SOLUTION KEY: KNUDSEN DIFFUSION AND REGIME CHANGE IN A PORE

Question. CH₃SiCl₃ (molecular mass m = 149.5 amu), dilute in H₂, diffuses at T = 1300 K and uniform total pressure p in a long, straight cylindrical pore of diameter d = 20 µm. The walls scatter diffusely with full thermal accommodation, and reactions are left out. Find the pressure p* at which the gas-gas and gas-wall resistances are equal.

Data and conventions. The binary diffusivity D₁₂ varies as 1/p at fixed T. The product Π = pD₁₂ has the assumed value 40 Pa m²/s at this temperature. The resistances add: 1/D = 1/D₁₂ + 1/D_K, where D_K is the Knudsen diffusivity. The mean speed is v̄ = √(8k_BT/(πm)) = 429 m/s.

1. WRONG ATTEMPT (its answer is false)

(a) The pore radius is r = d/2 = 10 µm.
(b) The Knudsen diffusivity is D_K = r v̄/3 = 14.3 cm²/s.
(c) Setting Π/p* = D_K gives p* = 3Π/(r v̄) = 28.0 kPa.

2. SYMPTOM

A molecule that flies from wall to wall performs a random walk along the axis, so 2D_K⟨τ⟩ must equal ⟨z²⟩. Here τ is the time of one flight and z its axial displacement. Section 4 gives ⟨τ⟩ = d/v̄ and ⟨z²⟩ = 2d²/3. The attempt's D_K gives 2D_K⟨τ⟩ = d²/3, half of what is required.

3. FAULTY LINE

Line (b) is at fault. The factor 1/3 belongs to the diameter: D_K = d v̄/3. Written with the radius, the same law is D_K = 2r v̄/3. Line (c) balances the resistances correctly but inherits the error.

4. MENDED DERIVATION

Let θ be the angle between the flight direction and the pore axis (0 to π). Let ψ be the angle, in the cross-section, between the projected direction and the inward normal (−π/2 to π/2). Diffuse emission follows the cosine law, with probability

   dP = (1/π) cos ψ sin²θ dθ dψ.

The projected chord is d cos ψ, so the path length and axial displacement are

   ℓ = d cos ψ / sin θ,   z = d cos ψ cot θ.

Averaging over dP gives

   ⟨ℓ⟩ = (d/π)(π/2)(2) = d,
   ⟨z²⟩ = (d²/π)(4/3)(π/2) = 2d²/3.

Emitted molecules have speeds distributed as v³ exp(−mv²/(2k_BT)), independently of direction. Hence ⟨1/v⟩ = 1/v̄ and ⟨τ⟩ = ⟨ℓ⟩⟨1/v⟩ = d/v̄.

Successive flights are independent and ⟨z⟩ = 0, so at long times

   D_K = ⟨z²⟩/(2⟨τ⟩) = d v̄/3 = 28.6 cm²/s.

Equal resistances require Π/p* = D_K, therefore

   p* = 3Π/(d v̄) = 14.0 kPa.

Below p* the wall resistance is the larger; above p* the gas-gas resistance is.

Diffusivity is plotted against the total pressure p on logarithmic axes, for T = 1300 K, d = 20 µm and the assumed Π = 40 Pa m²/s. The total D approaches D_K at low pressure and D₁₂ at high pressure. These two limits cross at p* = 14.0 kPa, where D is half of either.

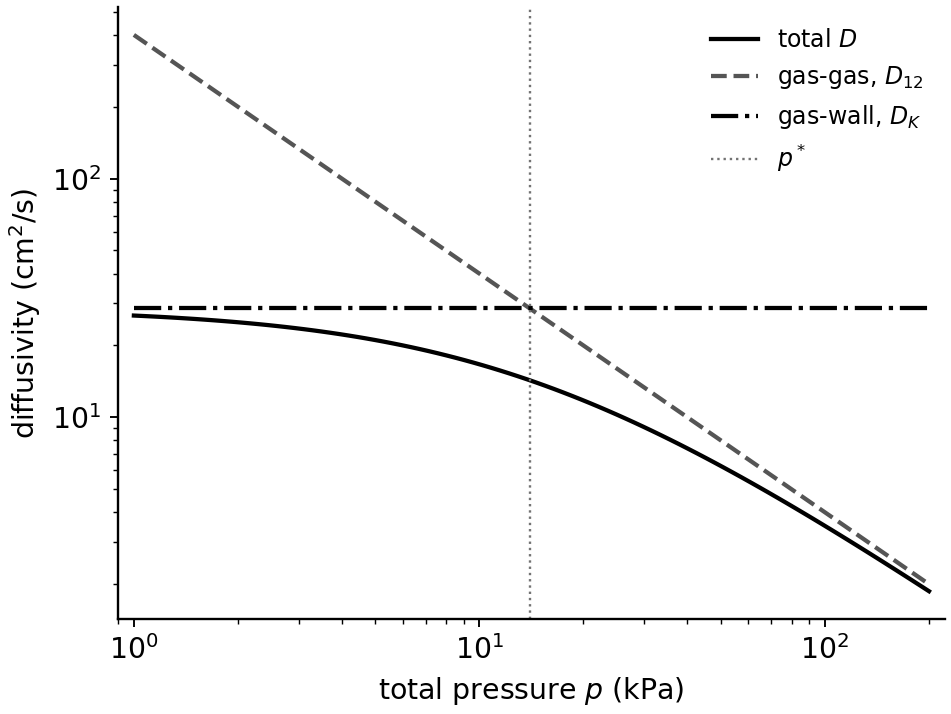

5. SIZE OF THE ERROR

The attempt halves D_K and doubles p*: it gives 28.0 kPa instead of 14.0 kPa, too high by 14.0 kPa. The factor 2 does not depend on the assumed Π; the pressures do.

At the correct p*, the total diffusivity is D_K/2 = 14.3 cm²/s. With the halved D_K the sum of resistances gives 9.54 cm²/s, too low by one third.